\section*{Dishing of ruthenium lines during overpolish: a two-block model}

\subsection*{Problem}

Ruthenium lines in oxide are overpolished with a slow slurry. At $t=0$ the metal overburden has just cleared, and metal and oxide lie at the same height. The smallest unit of the pattern is one metal block that covers $1/3$ of the area and one oxide block that covers $2/3$. The premises are:
\begin{itemize}
\item Each block stays flat and wears by Preston's law, removal rate $=K\times$ local pressure. The constant coefficients $K_m$ (metal) and $K_o$ (oxide) include the velocity, and $K_m>K_o>0$.
\item The pad acts as independent linear springs of stiffness $k$ per area on a rigid backing. The backing moves so that the area-averaged pressure remains $P$.
\item Neither material is polished through, and wear is the sole removal process.
\end{itemize}
The pressure is $P=$ 14 kPa and the overpolish time is 60 s. The following parameters are assumed: $K_m=$ 0.025 nm/(s kPa), $K_o=$ 0.005 nm/(s kPa) and $k=$ 0.5 kPa/nm. The numerical results therefore belong to this model and are not measured properties of ruthenium.

\begin{enumerate}
\item[(a)] Find the pressure on each block as a function of the dishing $d$. [4 marks]
\item[(b)] Find $d(t)$, its time constant and its steady value. [6 marks]
\item[(c)] Find the oxide loss $E(t)$. [3 marks]
\item[(d)] Evaluate the results. [3 marks]
\item[(e)] Compare them with the law for a general metal area fraction $D$. [4 marks]
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Pressures.}
Let $h_m$ and $h_o$ be the surface heights, counted upward from the common starting plane. Dishing is the depth of the metal below the oxide, $d=h_o-h_m$. If $z$ is the height at which a pad spring would be unloaded, the pressures are
\begin{equation}
p_m=k(h_m-z),\qquad p_o=k(h_o-z).
\label{eq:springs}
\end{equation}
The load balance is
\begin{equation}
\tfrac13 p_m+\tfrac23 p_o=P .
\label{eq:load}
\end{equation}
Subtracting the two spring laws gives $p_o-p_m=kd$. Together with \eqref{eq:load} this yields
\begin{equation}
p_m=P-\tfrac23kd,\qquad p_o=P+\tfrac13kd .
\label{eq:pressures}
\end{equation}
Dishing unloads the metal and loads the oxide.

\paragraph{(b) Dishing.}
Preston's law reads $\dot h_m=-K_mp_m$ and $\dot h_o=-K_op_o$. Hence
\begin{equation}
\dot d=K_mp_m-K_op_o=(K_m-K_o)P-\frac{d}{\tau},
\qquad
\frac1\tau=\frac{k(2K_m+K_o)}{3}.
\label{eq:ode}
\end{equation}
Multiplication by $e^{t/\tau}$ turns this into
\begin{equation}
\frac{\mathrm d}{\mathrm dt}\left(d\,e^{t/\tau}\right)=(K_m-K_o)P\,e^{t/\tau}.
\end{equation}
Integration from $d(0)=0$ gives
\begin{equation}
d(t)=d_{ss}\left(1-e^{-t/\tau}\right),\qquad
d_{ss}=(K_m-K_o)P\tau=\frac{3(K_m-K_o)P}{k(2K_m+K_o)} .
\label{eq:dishing}
\end{equation}
The initial slope is $d_{ss}/\tau=(K_m-K_o)P$. It does not contain $k$, because both blocks carry the pressure $P$ while the surface is flat.

The same time constant follows from the two heights. Their equations are
\begin{equation}
\frac{\mathrm d}{\mathrm dt}\begin{pmatrix}h_m\\h_o\end{pmatrix}
=-P\begin{pmatrix}K_m\\K_o\end{pmatrix}
-kA\begin{pmatrix}h_m\\h_o\end{pmatrix},\qquad
A=\frac13\begin{pmatrix}2K_m&-2K_m\\-K_o&K_o\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The characteristic polynomial of $A$ is $\lambda\left[\lambda-(2K_m+K_o)/3\right]$. The eigenvalue zero belongs to a uniform shift of both heights, which leaves the pressures unchanged. The other eigenvalue, multiplied by $k$, is $1/\tau$.

In the steady state \eqref{eq:pressures} becomes
\begin{equation}
p_m=\frac{3K_oP}{2K_m+K_o},\qquad p_o=\frac{3K_mP}{2K_m+K_o}.
\label{eq:steady}
\end{equation}
Both materials then wear at the same rate $K_mp_m=K_op_o$. Since $d$ rises monotonically to $d_{ss}$, $p_m$ falls monotonically from $P$ to the positive value in \eqref{eq:steady}. The pad thus keeps contact with the metal throughout, as the linear spring law requires.

\paragraph{(c) Oxide loss.}
The oxide loss is $E=-h_o$ and the metal loss is $E+d=-h_m$. Write each pressure in \eqref{eq:load} as wear rate divided by Preston coefficient, and integrate from $t=0$:
\begin{equation}
\frac{E+d}{3K_m}+\frac{2E}{3K_o}=Pt .
\end{equation}
Solving for $E$ gives
\begin{equation}
E(t)=\frac{K_o\left[3K_mPt-d(t)\right]}{2K_m+K_o}.
\label{eq:erosion}
\end{equation}
While dishing saturates, the oxide loss continues to grow. Its rate tends to $3K_mK_oP/(2K_m+K_o)$, the common wear rate of part (b).

Dishing $d$ and oxide loss $E$ are plotted against the overpolish time for $P=$ 14 kPa, with the assumed values $K_m=$ 0.025 nm/(s kPa), $K_o=$ 0.005 nm/(s kPa) and $k=$ 0.5 kPa/nm held fixed. Dishing rises faster at first and levels off towards $d_{ss}$, whereas the oxide loss keeps growing and finally overtakes it.

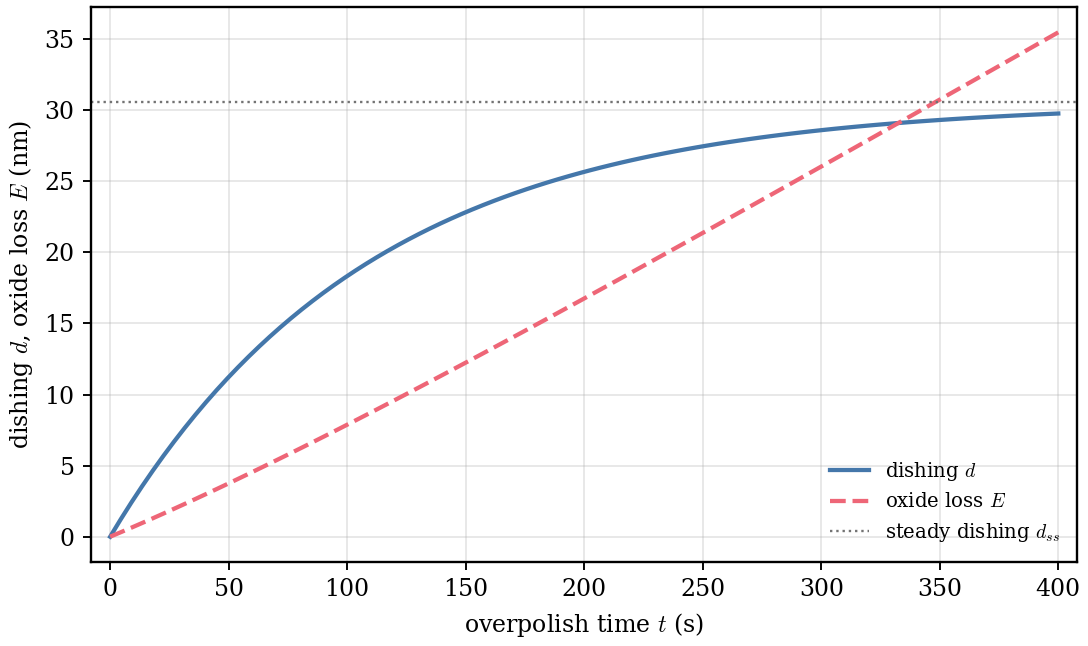

\paragraph{(d) Numbers.}
Equations \eqref{eq:ode}, \eqref{eq:dishing}, \eqref{eq:steady} and \eqref{eq:erosion} give:

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
Initial slope $(K_m-K_o)P$ & 0.280 nm/s\\
Time constant $\tau$ & 109 s\\
Steady dishing $d_{ss}$ & 30.5 nm\\
Dishing after 60 s & 12.9 nm\\
Oxide loss after 60 s & 4.55 nm\\
Steady pressure on metal & 3.82 kPa\\
Steady pressure on oxide & 19.1 kPa\\
\hline
\end{tabular}
\end{center}

Extending the initial slope over the full 60 s would give 16.8 nm of dishing. The exponential result is smaller because the metal is progressively unloaded. From \eqref{eq:dishing}, a fraction $f$ of the steady dishing is reached at
\begin{equation}
t_f=\tau\ln\frac{1}{1-f}.
\end{equation}
For $f=$ 0.9 this time is 251 s.

\paragraph{(e) Comparison with the general law.}
Let metal cover the area fraction $D$, with $0<D<1$, and keep all other premises. All metal surfaces start at one height and have one coefficient, so they stay at one height, and the same holds for the oxide. The load balance becomes $Dp_m+(1-D)p_o=P$, while $p_o-p_m=kd$ is unchanged. Therefore
\begin{equation}
p_m=P-(1-D)kd,\qquad p_o=P+Dkd .
\end{equation}
Substitution into $\dot d=K_mp_m-K_op_o$ gives
\begin{equation}
\begin{aligned}
d(t)&=d_{ss}\left(1-e^{-t/\tau}\right),\qquad
\frac1\tau=k\left[(1-D)K_m+DK_o\right],\\
d_{ss}&=\frac{(K_m-K_o)P}{k\left[(1-D)K_m+DK_o\right]} .
\end{aligned}
\label{eq:general}
\end{equation}
Setting $D=1/3$ reproduces \eqref{eq:ode} and \eqref{eq:dishing} term by term. The initial slope is $(K_m-K_o)P$ for every such $D$.

The unequal blocks also check which weight belongs to which material. Interchanging $D$ and $1-D$ in the rate would give $k(K_m+2K_o)/3$, which is smaller than the model's rate by $k(K_m-K_o)/3$. The time constant would then be 171 s instead of 109 s. With two equal blocks both assignments give $k(K_m+K_o)/2$, so that choice could not tell them apart. The metal coefficient carries the oxide fraction $1-D$ because the pressure relief on the metal is $(1-D)kd$.